\section*{Question}

\textbf{Which stochastic equation does a magnetic moment obey in a rapidly fluctuating field?}

I am modelling a single-domain iron nanoparticle as a rigid moment $\mu\mathbf m$, with $|\mathbf m|=1$, that precesses in a static field plus a Gaussian random field of short correlation time $\tau$. My equation of motion has the form
\begin{equation}\label{eq:model}
\dot x=f(x)+g(x)\,\eta(t),\qquad
\langle\eta(t)\eta(s)\rangle=C(t-s)=\frac{D}{\tau}\,e^{-|t-s|/\tau}.
\end{equation}
At finite $\tau$ this is an ordinary differential equation, and it conserves $|\mathbf m|$. If I replace $\eta\,dt$ by $\sqrt{2D}\,dW$, with $W$ a Wiener process, and apply It\^o's rule, the length of $\mathbf m$ grows. Which equation is the limit $\tau\to0$, in what sense do the solutions converge, and what must $\tau$ be small against?

\section*{Answer}

The limit $\tau\to0$ at fixed $D$ is the Stratonovich equation
\begin{equation}\label{eq:strat}
dX=f(X)\,dt+\sqrt{2D}\,g(X)\circ dW,
\end{equation}
whose It\^o form is
\begin{equation}\label{eq:ito}
dX=\bigl[f(X)+D\,g'(X)g(X)\bigr]dt+\sqrt{2D}\,g(X)\,dW.
\end{equation}
This is the Wong--Zakai theorem for Ornstein--Uhlenbeck noise. Your replacement omits the drift $Dg'g$. The first derivation below compares paths and bounds their root-mean-square distance by a multiple of $\sqrt\tau$. The second compares averages and bounds their difference by a multiple of $\tau$.

\subsection*{Premises and conventions}

The state $x$ has $n$ components, and $\eta$ is one scalar, stationary, Gaussian process with zero mean and the covariance in \eqref{eq:model}. The integral of $C$ over all lags is $2D$. The vector fields $f$ and $g$ are smooth, independent of $t$ and $\tau$, and bounded together with their derivatives. The initial point $x(0)=X(0)=x_0$ is not random, and time runs over a fixed interval $0\le t\le T$.

A prime denotes the Jacobian matrix, $(g')_{ij}=\partial g_i/\partial x_j$, which for $n=1$ is the ordinary derivative. Define the vector fields
\begin{equation}\label{eq:defs}
h=g'g,\qquad a=f+Dh,\qquad k=f'g-g'f.
\end{equation}
Bars $|\cdot|$ denote the Euclidean norm of a vector or the operator norm of a matrix, $\|\cdot\|_\infty$ is the supremum of that norm over $x$, and $\|Y\|_2=\langle|Y|^2\rangle^{1/2}$ for a random variable $Y$. The numbers $L_f=\|f'\|_\infty$, $L_g=\|g'\|_\infty$ and $L_a=\|a'\|_\infty$ are Lipschitz constants of $f$, $g$ and $a$. The Wiener process is normalised by $\langle W(t)^2\rangle=t$.

An It\^o integral evaluates the integrand at the beginning of each time step, and a Stratonovich integral takes the mean of its values at the two ends. For the integrand $g(X)$ the two differ by $\frac12\Delta g\,\Delta W$ per step. The increment $\Delta g$ contains the term $\sqrt{2D}\,g'g\,\Delta W$, and the sum of the $(\Delta W)^2$ tends to the elapsed time. Hence
\begin{equation}
\sqrt{2D}\,g\circ dW=\sqrt{2D}\,g\,dW+Dh\,dt,
\end{equation}
so \eqref{eq:strat} and \eqref{eq:ito} are the same equation, and it suffices to derive \eqref{eq:ito}.

\subsection*{Derivation 1: integration by parts along the path}

\textbf{The noise.} Construct $\eta$ from the Wiener process that drives \eqref{eq:ito}, through the Langevin equation
\begin{equation}\label{eq:ou}
d\eta=-\frac{\eta}{\tau}\,dt+\frac{\sqrt{2D}}{\tau}\,dW,
\end{equation}
with $\eta(0)$ Gaussian, of zero mean and variance $D/\tau$, and independent of $W$. The solution is
\begin{equation}
\eta(t)=\eta(0)e^{-t/\tau}+\frac{\sqrt{2D}}{\tau}\int_0^te^{-(t-s)/\tau}\,dW(s).
\end{equation}
Its two terms are independent Gaussian variables with variances $(D/\tau)e^{-2t/\tau}$ and $(D/\tau)(1-e^{-2t/\tau})$, which add up to $D/\tau$. For $t>s$, $\eta(t)$ equals $\eta(s)e^{-(t-s)/\tau}$ plus a term independent of $\eta(s)$, which gives the covariance in \eqref{eq:model}. The second, fourth and sixth moments of a Gaussian give
\begin{equation}\label{eq:moments}
\|\eta\|_2=\Bigl(\frac D\tau\Bigr)^{1/2},\qquad
\|\eta^2\|_2=\sqrt3\,\frac D\tau,\qquad
\|\eta^3\|_2=\sqrt{15}\,\Bigl(\frac D\tau\Bigr)^{3/2}.
\end{equation}

\textbf{First integration by parts.} Rearranged, \eqref{eq:ou} reads $\eta\,dt=\sqrt{2D}\,dW-\tau\,d\eta$. At finite $\tau$ the path $x(t)$ is continuously differentiable, so it has no quadratic covariation with $\eta$, and the ordinary product rule holds:
\begin{equation}
d(\eta g)=g\,d\eta+\eta\,g'(f+\eta g)\,dt.
\end{equation}
Here and below the fields are evaluated at $x(t)$. Eliminating $g\,d\eta$ between these two relations gives
\begin{equation}\label{eq:first}
g\eta\,dt=\sqrt{2D}\,g\,dW-\tau\,d(\eta g)+\tau\eta\,g'f\,dt+\tau\eta^2h\,dt.
\end{equation}
By \eqref{eq:moments}, the factor $\tau\eta$ in the second and third terms has root-mean-square size $\sqrt{D\tau}$, which tends to zero. The factor $\tau\eta^2$ in the last term has mean $D$ for every $\tau$, so this term needs a second step.

\textbf{Second integration by parts.} It\^o's formula applied to \eqref{eq:ou} gives
\begin{equation}
d(\eta^2)=\Bigl(\frac{2D}{\tau^2}-\frac{2\eta^2}{\tau}\Bigr)dt+\frac{2\sqrt{2D}}{\tau}\,\eta\,dW.
\end{equation}
Multiply by $\tau^2/2$ and solve for $\tau\eta^2dt$:
\begin{equation}
\tau\eta^2\,dt=D\,dt+\tau\sqrt{2D}\,\eta\,dW-\frac{\tau^2}{2}\,d(\eta^2).
\end{equation}
Now multiply by $h$ and use the product rule $h\,d(\eta^2)=d(\eta^2h)-\eta^2h'(f+\eta g)\,dt$. The result is
\begin{equation}\label{eq:second}
\tau\eta^2h\,dt=Dh\,dt+\tau\sqrt{2D}\,\eta h\,dW-\frac{\tau^2}{2}\,d(\eta^2h)+\frac{\tau^2}{2}\,\eta^2h'(f+\eta g)\,dt.
\end{equation}
Its first term is the drift $Dg'g$.

\textbf{The integral equation.} Insert \eqref{eq:second} into \eqref{eq:first}, insert that into $dx=f\,dt+g\eta\,dt$, and integrate from $0$ to $t$:
\begin{equation}\label{eq:integral}
x(t)=x_0+\int_0^ta(x)\,ds+\sqrt{2D}\int_0^tg(x)\,dW+R(t).
\end{equation}
This is the integral form of \eqref{eq:ito} with the remainder
\begin{equation}
\begin{split}
R(t)={}&-\Bigl[\tau\eta g+\frac{\tau^2}{2}\eta^2h\Bigr]_0^t+\tau\sqrt{2D}\int_0^t\eta h\,dW\\
&+\int_0^t\Bigl(\tau\eta\,g'f+\frac{\tau^2}{2}\eta^2h'f+\frac{\tau^2}{2}\eta^3h'g\Bigr)ds.
\end{split}
\end{equation}

\textbf{The size of the remainder.} Bound each field by its supremum and each power of $\eta$ by \eqref{eq:moments}. The boundary terms, taken at both ends, have norm at most $2\sqrt{D\tau}\,\|g\|_\infty+\sqrt3\,D\tau\|h\|_\infty$. By the It\^o isometry, which equates the mean square of an It\^o integral to the time integral of the mean square of its integrand, the stochastic term has norm at most $\sqrt{D\tau}\sqrt{2Dt}\,\|h\|_\infty$. By Minkowski's inequality, the norm of the last integral is at most the integral of the norms. Thus $\|R(t)\|_2\le\rho$ throughout the interval, where
\begin{equation}\label{eq:rho}
\begin{split}
\rho={}&\sqrt{D\tau}\,\Bigl(2\|g\|_\infty+\sqrt{2DT}\,\|h\|_\infty+T\|g'f\|_\infty+\frac{\sqrt{15}}{2}DT\|h'g\|_\infty\Bigr)\\
&+\sqrt3\,D\tau\Bigl(\|h\|_\infty+\frac T2\|h'f\|_\infty\Bigr).
\end{split}
\end{equation}

\textbf{Comparison of the paths.} Since $a$ and $g$ are Lipschitz, \eqref{eq:ito} has a unique solution $X$ for the given $W$. Subtract its integral form from \eqref{eq:integral}:
\begin{equation}
x(t)-X(t)=\int_0^t[a(x)-a(X)]\,ds+\sqrt{2D}\int_0^t[g(x)-g(X)]\,dW+R(t).
\end{equation}
The square of a sum of three terms is at most three times the sum of their squares. Apply the Cauchy--Schwarz inequality to the first integral and the It\^o isometry to the second. For $Z(t)=\langle|x(t)-X(t)|^2\rangle$ this gives
\begin{equation}
Z(t)\le3\rho^2+3\bigl(TL_a^2+2DL_g^2\bigr)\int_0^tZ(s)\,ds.
\end{equation}
Gr\"onwall's lemma states that a bounded function with $Z(t)\le c_0+c_1\int_0^tZ\,ds$ and $c_1\ge0$ obeys $Z(t)\le c_0e^{c_1t}$. Therefore
\begin{equation}\label{eq:strong}
\bigl\langle|x(t)-X(t)|^2\bigr\rangle\le3\rho^2\exp\bigl[3\bigl(TL_a^2+2DL_g^2\bigr)t\bigr].
\end{equation}
The exponential does not depend on $\tau$, and $\rho^2=O(\tau)$. So $x(t)$ converges in mean square to the solution of \eqref{eq:ito}, uniformly for $0\le t\le T$.

\subsection*{Derivation 2: Gaussian averaging of the response}

This route starts again from \eqref{eq:model} and uses neither \eqref{eq:ou} nor any of its consequences.

\textbf{The equation for an average.} Let $\phi(x)$ be a smooth observable, bounded together with its derivatives, and define the operators $\mathcal F=f\cdot\nabla$ and $\mathcal G=g\cdot\nabla$. The ordinary chain rule holds for each realisation of the noise, and averaging it gives
\begin{equation}\label{eq:chain}
\frac{d}{dt}\langle\phi\rangle=\langle\mathcal F\phi\rangle+\langle\eta(t)\,\mathcal G\phi\rangle,
\end{equation}
with all functions evaluated at $x(t)$. The Furutsu--Novikov formula, which is integration by parts with a Gaussian weight, states that
\begin{equation}
\langle\eta(t)\Psi\rangle=\int ds\,C(t-s)\Bigl\langle\frac{\delta\Psi}{\delta\eta(s)}\Bigr\rangle
\end{equation}
for Gaussian noise of zero mean and a differentiable functional $\Psi[\eta]$ that is square integrable together with its derivative. Take $\Psi=(\mathcal G\phi)(x(t))$. Because $x_0$ is fixed, $\Psi$ depends on the noise at the times $0\le s\le t$, and
\begin{equation}\label{eq:novikov}
\langle\eta(t)\,\mathcal G\phi\rangle=\int_0^tds\,C(t-s)\bigl\langle\nabla(\mathcal G\phi)\cdot v(t,s)\bigr\rangle,\qquad
v(t,s)=\frac{\delta x(t)}{\delta\eta(s)}.
\end{equation}

\textbf{The response function.} A variation $\delta\eta$ of the noise changes the path, to first order, according to
\begin{equation}
\delta\dot x=K(t)\,\delta x+g\,\delta\eta,\qquad K=f'+\eta g',\qquad\delta x(0)=0.
\end{equation}
Let $P(t,s)$ be the propagator of the homogeneous equation. It obeys $\partial_tP=K(t)P$ and $\partial_sP=-PK(s)$, and $P(s,s)$ is the unit matrix. Variation of constants gives $v(t,s)=P(t,s)\,g(x(s))$. Differentiate this with respect to the earlier time:
\begin{equation}\label{eq:dv}
\partial_sv=P(t,s)\bigl[-(f'+\eta g')g+g'(f+\eta g)\bigr]=-P(t,s)\,k(x(s)).
\end{equation}
The terms proportional to $\eta$ cancel in the bracket. Integration from $s$ to $t$, with $v(t,t)=g(x(t))$, yields
\begin{equation}\label{eq:response}
v(t,s)=g(x(t))+\int_s^tP(t,r)\,k(x(r))\,dr.
\end{equation}

Insert \eqref{eq:response} into \eqref{eq:novikov}. The first term produces $g\cdot\nabla(\mathcal G\phi)=\mathcal G^2\phi$, which does not depend on $s$, multiplied by
\begin{equation}
\int_0^tC(t-s)\,ds=D\bigl(1-e^{-t/\tau}\bigr).
\end{equation}
This factor tends to $D$, half of the full weight $2D$, because the integral covers one side of the covariance. Equation \eqref{eq:chain} becomes
\begin{equation}\label{eq:average}
\frac{d}{dt}\langle\phi\rangle=\bigl\langle(\mathcal F+D\mathcal G^2)\phi\bigr\rangle-De^{-t/\tau}\langle\mathcal G^2\phi\rangle+\mathcal E(t),
\end{equation}
with the memory term
\begin{equation}\label{eq:memory}
\mathcal E(t)=\int_0^tds\,C(t-s)\int_s^tdr\,\bigl\langle\nabla(\mathcal G\phi)\cdot P(t,r)\,k(x(r))\bigr\rangle.
\end{equation}
No term has been dropped, and $\mathcal E$ vanishes for every $\tau$ if $k=0$.

\textbf{The size of the memory term.} Put $w=t-r$. Since $|K|\le L_f+L_g|\eta|$, the propagator obeys
\begin{equation}
|P(t,r)|\le\exp(L_fw+L_gS),\qquad S=\int_r^t|\eta(s)|\,ds.
\end{equation}
The mean modulus of a Gaussian variable of zero mean and variance $D/\tau$ gives $\langle S\rangle=w\sqrt{2D/(\pi\tau)}$. Moreover, $S$ is the supremum of the centred, jointly Gaussian variables $\int_r^t\sigma(s)\eta(s)\,ds$ over functions with $|\sigma|\le1$. Because $C$ is positive with total weight $2D$, each of these has variance at most $2Dw$.

The Gaussian concentration inequality states that a supremum $S$ of centred, jointly Gaussian variables, with finite mean and with variances at most $V$, obeys $\langle e^{\lambda S}\rangle\le\exp(\lambda\langle S\rangle+\lambda^2V/2)$ for $\lambda\ge0$. With $V=2Dw$ and $\lambda=L_g$ it gives $\langle|P(t,r)|\rangle\le e^{\kappa w}$, where
\begin{equation}\label{eq:kappa}
\kappa\tau=\tau L_f+\sqrt{\frac2\pi\,D\tau L_g^2}+D\tau L_g^2.
\end{equation}
With $\lambda=2L_g$ it shows that $v$ is square integrable, as the Furutsu--Novikov formula requires.

The product $\kappa\tau$ tends to zero with $\tau$. Once $\kappa\tau<1$, the integral over the lag $q=t-s$ in \eqref{eq:memory} can be bounded by extending it to infinity:
\begin{equation}\label{eq:lag}
\int_0^\infty dq\,C(q)\int_0^qe^{\kappa w}\,dw=\frac{D}{\kappa\tau}\Bigl(\frac{\tau}{1-\kappa\tau}-\tau\Bigr)=\frac{D\tau}{1-\kappa\tau}.
\end{equation}
Hence
\begin{equation}\label{eq:Ebound}
|\mathcal E(t)|\le\frac{D\tau}{1-\kappa\tau}\,\|k\|_\infty\,\|\nabla(\mathcal G\phi)\|_\infty.
\end{equation}

\textbf{The limiting process.} The operator in the first term of \eqref{eq:average} is
\begin{equation}
\mathcal L=\mathcal F+D\mathcal G^2=(f+Dh)\cdot\nabla+D\sum_{i,j}g_ig_j\,\partial_i\partial_j,
\end{equation}
where $Dh$ arises when the outer $\mathcal G$ differentiates the $g$ of the inner one. This is the generator of the diffusion with It\^o drift $f+Dh$ and noise amplitude $\sqrt{2D}\,g$, which is \eqref{eq:ito}. Its adjoint gives the Fokker--Planck equation for the distribution $p$ of $X$:
\begin{equation}
\partial_tp=-\nabla\cdot(fp)+D\,\nabla\cdot\bigl[g\,\nabla\cdot(gp)\bigr].
\end{equation}

To pass from the equations to their solutions, let $u(x,t)$ solve the backward equation $\partial_tu+\mathcal Lu=0$ with $u(x,T)=\phi(x)$. For smooth coefficients with bounded derivatives, Kolmogorov's theorem gives a smooth solution with bounded derivatives and $u(x_0,0)=\langle\phi(X(T))\rangle$. This solution does not depend on $\tau$. Use $u(\cdot,t)$ as the observable in \eqref{eq:average}. Its explicit time derivative cancels $\mathcal Lu$, leaving
\begin{equation}
\frac{d}{dt}\langle u(x(t),t)\rangle=-De^{-t/\tau}\langle\mathcal G^2u\rangle+\mathcal E(t),
\end{equation}
with $\mathcal E$ now formed from $u$. Integrate from $0$ to $T$, and use \eqref{eq:Ebound} and $\int_0^Te^{-t/\tau}dt\le\tau$:
\begin{equation}\label{eq:weak}
\bigl|\langle\phi(x(T))\rangle-\langle\phi(X(T))\rangle\bigr|\le D\tau\Bigl[\|\mathcal G^2u\|_\infty+\frac{T\,\|k\|_\infty\|\nabla(\mathcal Gu)\|_\infty}{1-\kappa\tau}\Bigr].
\end{equation}
The suprema involving $u$ also run over $0\le t\le T$. The right-hand side is $O(\tau)$ for each such $\phi$, so $x(T)$ converges in distribution to the solution of \eqref{eq:ito}.

\textbf{One variable.} Suppose that $n=1$, that $g$ has no zero, and that $\nu=\|f'-fg'/g\|_\infty$ is finite. Then \eqref{eq:dv} reads $\partial_sv=-(k/g)v$, with the solution
\begin{equation}
v(t,s)=g(x(t))\exp\int_s^t\Bigl(f'-\frac{fg'}{g}\Bigr)dr.
\end{equation}
Thus $|v-g|\le|g|\,(e^{\nu(t-s)}-1)$, and the integral \eqref{eq:lag} with $\nu$ in place of $\kappa$ gives
\begin{equation}
|\mathcal E(t)|\le D\,\|\mathcal G^2\phi\|_\infty\,\frac{\nu\tau}{1-\nu\tau}\qquad(\nu\tau<1).
\end{equation}
In this case the single parameter $\nu\tau$ bounds the memory term relative to the scale $D\|\mathcal G^2\phi\|_\infty$ of the diffusion term.

\subsection*{The precessing moment}

Take a rigid moment with no anisotropy and no damping in the field $\mathbf B=B_0\mathbf e_z+b(t)\mathbf n$. The fixed unit vector $\mathbf n$ makes an angle $\theta$ with $\mathbf e_z$, and $b$ is an imposed Ornstein--Uhlenbeck field of root-mean-square value $b_0$. For a moment antiparallel to its angular momentum, with gyromagnetic ratio of magnitude $\gamma$, the equation of motion is $\dot{\mathbf m}=\gamma\mathbf B\times\mathbf m$. This is \eqref{eq:model} with
\begin{equation}
f=\omega_0J_z\mathbf m,\qquad g=J_n\mathbf m,\qquad\omega_0=\gamma B_0,\qquad\eta=\gamma b,\qquad D=\gamma^2b_0^2\tau,
\end{equation}
where the antisymmetric matrices are defined by $J_z\mathbf m=\mathbf e_z\times\mathbf m$ and $J_n\mathbf m=\mathbf n\times\mathbf m$. The definitions \eqref{eq:defs} give
\begin{equation}
h=J_n^2\mathbf m=\mathbf n(\mathbf n\cdot\mathbf m)-\mathbf m,\qquad k=\omega_0(\mathbf e_z\times\mathbf n)\times\mathbf m.
\end{equation}
The limiting direction $\mathbf M$ therefore obeys the It\^o equation
\begin{equation}\label{eq:spin}
d\mathbf M=A\mathbf M\,dt+\sqrt{2D}\,\mathbf n\times\mathbf M\,dW,\qquad A=\omega_0J_z+DJ_n^2.
\end{equation}
Since $\mathbf M\cdot A\mathbf M=-D|\mathbf n\times\mathbf M|^2$ and the noise term is perpendicular to $\mathbf M$, It\^o's formula gives
\begin{equation}
d|\mathbf M|^2=-2D|\mathbf n\times\mathbf M|^2dt+2D|\mathbf n\times\mathbf M|^2dt=0.
\end{equation}
Without the drift $Dh$ the negative term is missing, and the positive one is the growth you found. With it, both $\mathbf m$ and $\mathbf M$ stay on the unit sphere. The fields $f$ and $g$ can then be cut off smoothly far from the sphere without changing either path, which meets the premise of boundedness.

The It\^o integral has zero mean, so $\langle\mathbf M(t)\rangle=e^{At}\mathbf m_0$. To bound the error of this mean, take $\phi=\mathbf c\cdot\mathbf m$ with a unit vector $\mathbf c$, for which $u=\mathbf c\cdot e^{A(T-t)}\mathbf m$. The symmetric part of $A$ is negative semidefinite, so $|e^{At}|\le1$. On the sphere it follows that $|\mathcal G^2u|\le1$, $|\nabla(\mathcal Gu)|\le1$ and $|k|\le\omega_0\sin\theta$. The matrix $K$ is antisymmetric, so $P$ is a rotation, $|P|=1$, and $\kappa$ can be replaced by zero. With $\mathbf c$ chosen along the difference of the means, \eqref{eq:weak} becomes
\begin{equation}\label{eq:spinbound}
\bigl|\langle\mathbf m(T)\rangle-e^{AT}\mathbf m_0\bigr|\le D\tau\,(1+\omega_0T\sin\theta).
\end{equation}

\textbf{Noise along the static field.} For $\theta=0$ and $\mathbf m_0=\mathbf e_x$, the combination $m_+=m_x+im_y$ and its limit are
\begin{equation}
m_+=\exp\Bigl(i\omega_0t+i\int_0^t\eta\,ds\Bigr),\qquad M_+=\exp\bigl(i\omega_0t+i\sqrt{2D}\,W(t)\bigr).
\end{equation}
The random phase of $m_+$ is Gaussian, and the double integral of $C$ gives its variance as $2D[t-\tau(1-e^{-t/\tau})]$. The random phase of $M_+$ has variance $2Dt$. A centred Gaussian phase $Y$ has $\langle e^{iY}\rangle=e^{-\langle Y^2\rangle/2}$, so
\begin{equation}\label{eq:ratio}
\langle M_+\rangle=e^{i\omega_0t-Dt},\qquad\frac{\langle m_+\rangle}{\langle M_+\rangle}=\exp\bigl[D\tau(1-e^{-t/\tau})\bigr].
\end{equation}
By \eqref{eq:ou}, the two phases differ by $-\tau[\eta(t)-\eta(0)]$, which has variance $2D\tau(1-e^{-t/\tau})$. Hence
\begin{equation}\label{eq:distance}
\bigl\langle|\mathbf m-\mathbf M|^2\bigr\rangle=2-2\exp\bigl[-D\tau(1-e^{-t/\tau})\bigr].
\end{equation}
At fixed $t>0$ and to leading order in $\tau$, the relative error of the mean is $D\tau$ and the mean-square distance is $2D\tau$. The powers of $\tau$ in \eqref{eq:strong} and \eqref{eq:weak} therefore cannot be raised.

\textbf{Noise across the static field.} For $\mathbf n=\mathbf e_x$,
\begin{equation}
A=\begin{pmatrix}0&-\omega_0&0\\ \omega_0&-D&0\\ 0&0&-D\end{pmatrix}.
\end{equation}
Its eigenvalues are $-D$ and $-D/2\pm i\sqrt{\omega_0^2-D^2/4}$. The longitudinal mean decays at the rate $D$, and for $\omega_0>D/2$ the transverse mean precesses and decays at the rate $D/2$.

\textbf{Numbers for a model particle.} Assume $N=400$ atoms, $\gamma=2\,\mu_B/\hbar$, $B_0=0.05$ tesla, $b_0=0.1$ tesla and $\tau=2$ ps. Assume also that each atom carries the spin moment of bulk bcc iron, $2.13\,\mu_B$ (compiled value, Ekholm 2018). The model then has $\mu=852\,\mu_B$, $\omega_0=8.79\ \mathrm{ns}^{-1}$ and $D=0.619\ \mathrm{ns}^{-1}$. Choose $T=1/D=1.62$ ns.

For noise along the static field, \eqref{eq:ratio} puts the mean transverse moment at time $T$ above its white-noise value by 0.124 per cent. By \eqref{eq:distance}, the root-mean-square distance between the two unit vectors is 0.0497.

How fast do the paths and the mean approach the white-noise limit as $\tau$ shrinks? The plot shows the root-mean-square distance from \eqref{eq:distance} and the relative error of the mean from \eqref{eq:ratio} against $D\tau$, for noise along the static field at fixed $D$ and $T=1/D$, with the model particle marked at $D\tau=0.00124$. For $D\tau\ll1$ the two curves follow $\sqrt{2D\tau}$ and $D\tau$, so the mean converges much faster than the individual paths.

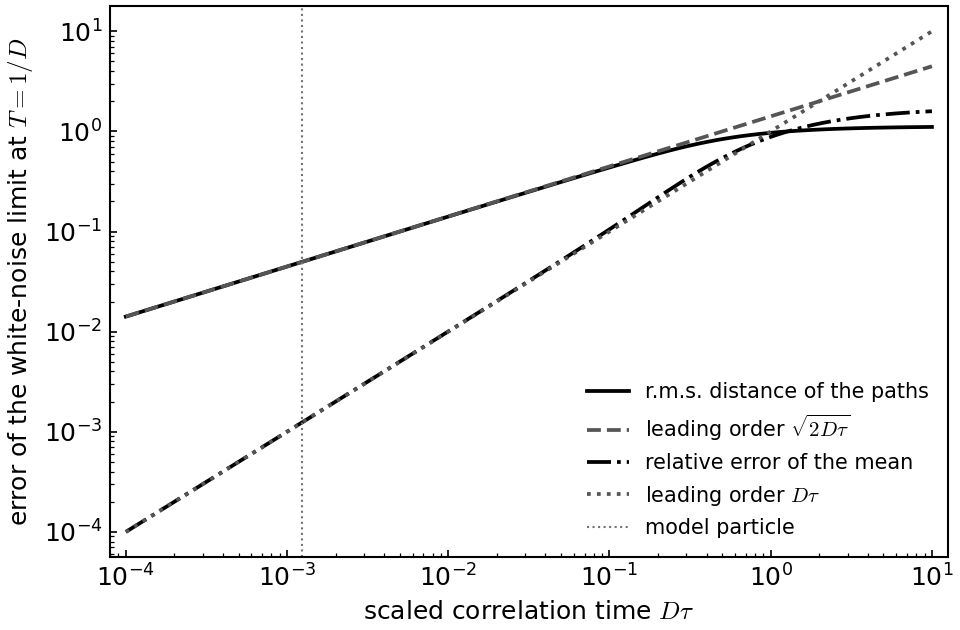

For noise across the static field and $\mathbf m_0=\mathbf e_z$, \eqref{eq:spin} gives a mean longitudinal moment $\mu e^{-DT}=313\,\mu_B$. By \eqref{eq:spinbound}, the value at finite $\tau$ differs from this by at most $\mu(D\tau+\omega_0\tau)=16.0\,\mu_B$.

\subsection*{What each route assumes}

\textbf{Both routes} assume one stationary scalar noise of zero mean, a fixed initial point, and $D$, $f$ and $g$ held fixed as $\tau\to0$. For the moment, fixed $D$ means $b_0\propto\tau^{-1/2}$. Both take the limit at fixed $T$, which appears in the constants of \eqref{eq:strong} and \eqref{eq:weak}.

\textbf{The first route} assumes that the noise is generated by the Langevin equation \eqref{eq:ou} from the same Wiener process that drives the limit. This puts $x$ and $X$ on one probability space and gives their distance a meaning. From the distribution of $\eta$ it takes the three norms in \eqref{eq:moments}. From the coefficients it needs Lipschitz constants for $a$ and $g$ and bounds on the fields $g$, $h$, $g'f$, $h'f$ and $h'g$ that enter \eqref{eq:rho}. It imposes no smallness condition on $\tau$. Its conclusion is convergence of the paths in mean square, with a root-mean-square error $O(\sqrt\tau)$.

\textbf{The second route} assumes Gaussian statistics, which it uses in the Furutsu--Novikov formula, in the mean modulus of $\eta$ and in the concentration inequality. The remaining information on the noise enters through the covariance $C$, and no equation of motion for $\eta$ is used. From the coefficients it needs finite $\|g\|_\infty$, $L_f$, $L_g$ and $\|k\|_\infty$, and enough smoothness for the backward solution $u$ to have bounded first and second derivatives. Its general bound requires $\kappa\tau<1$, which by \eqref{eq:kappa} is a condition on the two numbers $\tau\|f'\|_\infty$ and $D\tau\|g'\|_\infty^2$. The bound \eqref{eq:weak} also depends on the observable, through $u$, and on $T\|f'g-g'f\|_\infty$. Its conclusion is convergence in distribution, with an error $O(\tau)$ in the averages of smooth observables.